**Corresponding orbitals and spin contamination in a three-pair model of stretched N₂**

**General statement.** Let {a_i} and {b_j} be two orthonormal sets of spatial orbitals with N↑ ≥ N↓ members, and let M_ij = ⟨a_i|b_j⟩. The singular value decomposition U†MV = D supplies unitary matrices U and V and a rectangular diagonal D with entries d_i ≥ 0. The new orbitals a′_i = Σ_j a_j U_ji and b′_i = Σ_j b_j V_ji satisfy

⟨a′_i|b′_j⟩ = d_i δ_ij.

By the Cauchy–Schwarz inequality d_i ≤ 1, so d_i = cos θ_i with 0 ≤ θ_i ≤ π/2. The determinants built from the two sets acquire the phases det U and det V.

For N↑ = N↓, give all electrons the same spin and call the determinants A and B. Then ⟨A|B⟩ = det M, and therefore |⟨A|B⟩| = Π d_i.

Now let the a_i hold the up electrons and the b_j the down electrons of one determinant Φ. With spin in units of ħ, S² = S₋S₊ + S_z(S_z + 1), so ‖S₊Φ‖² is needed. S₊ turns each down electron in b′_i into an up electron in the same spatial orbital. The component d_i a′_i is already occupied and drops out by the Pauli principle. The remainder has squared norm 1 − d_i², and terms with different i are orthogonal because their down electrons differ. Hence

⟨S²⟩ = S_z(S_z + 1) + N↓ − Σ d_i², with S_z = (N↑ − N↓)/2.

**Model.** Represent the σ, π_x and π_y bonds by three pairs of orthonormal site orbitals l_i, r_i, one on each atom, holding six electrons with N↑ = N↓ = 3. Pair i has hopping energy −t_i and on-site repulsion W; different pairs do not interact. The assumed parameters are t_σ = 1.5 eV, t_π = 0.5 eV and W = 5 eV.

With g_i = (l_i + r_i)/√2 and u_i = (l_i − r_i)/√2, take

α_i = cos(θ_i/2) g_i + sin(θ_i/2) u_i (up),
β_i = cos(θ_i/2) g_i − sin(θ_i/2) u_i (down).

Then ⟨α_i|β_j⟩ = δ_ij cos θ_i, and the energy of pair i is

E_i = −2t_i d_i + W d_i²/2 = (W/2)(d_i − 2t_i/W)² − 2t_i²/W.

For 2t_i < W the minimum within this family lies at d_i = 2t_i/W < 1, so all three pairs are broken:

| Pair | d_i | θ_i (degrees) | 1 − d_i² |
|---|---|---|---|
| σ | 0.600 | 53.1 | 0.640 |
| π_x | 0.200 | 78.5 | 0.960 |
| π_y | 0.200 | 78.5 | 0.960 |

**Pairing recovered.** Replace α_σ and α_πx by (α_σ + α_πx)/√2 and (α_σ − α_πx)/√2. The overlap matrix is no longer diagonal:

M = 
[ d_σ/√2, d_π/√2, 0 ]
[ d_σ/√2, −d_π/√2, 0 ]
[ 0, 0, d_π ].

Its singular values are still d_σ, d_π, d_π. Its determinant is −d_σd_π² = −0.0240; the mixing has changed the sign, while |⟨A|B⟩| = 0.0240 is the product of the d_i.

**Direct spin count.** The part of α_i(1)β_i(2) antisymmetric under exchange has squared norm (1 − d_i²)/2. This is the triplet weight of pair i, so ⟨s_i²⟩ = 2(1 − d_i²)/2 = 1 − d_i². Each pair has s_z = 0, hence ⟨s_i⟩ = 0, and the cross terms ⟨s_i·s_j⟩ = ⟨s_i⟩·⟨s_j⟩ vanish. The sum is

⟨S²⟩ = 3 − (4/W²)(t_σ² + 2t_π²) = 2.56,

which equals the general formula with S_z = 0 and N↓ = 3. A singlet has ⟨S²⟩ = 0, so the whole value is spin contamination. As all t_i/W → 0, it tends to 3, one unit per broken pair.

The minimum at d_i = 2t_i/W breaks pair i only when W exceeds 2t_i; for smaller W the minimum stays at d_i = 1 and the pair adds nothing to ⟨S²⟩. The figure shows the contributions 1 − d_i² and their sum against W, with t_σ = 1.5 eV and t_π = 0.5 eV held fixed. The π pairs break first, at W = 1 eV, the σ pair follows at 3 eV with a second kink in the sum, and the total then climbs towards 3.

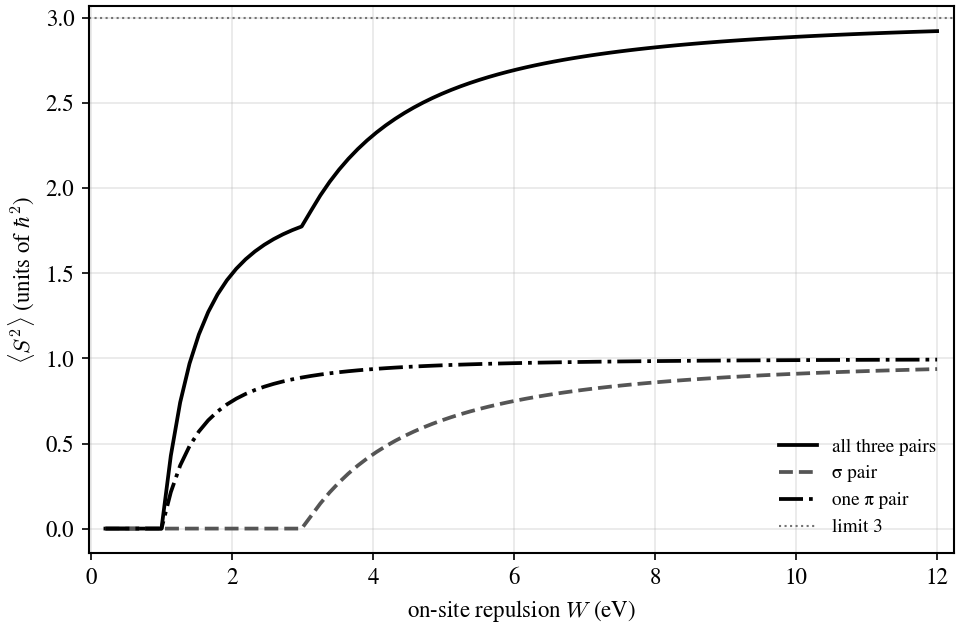

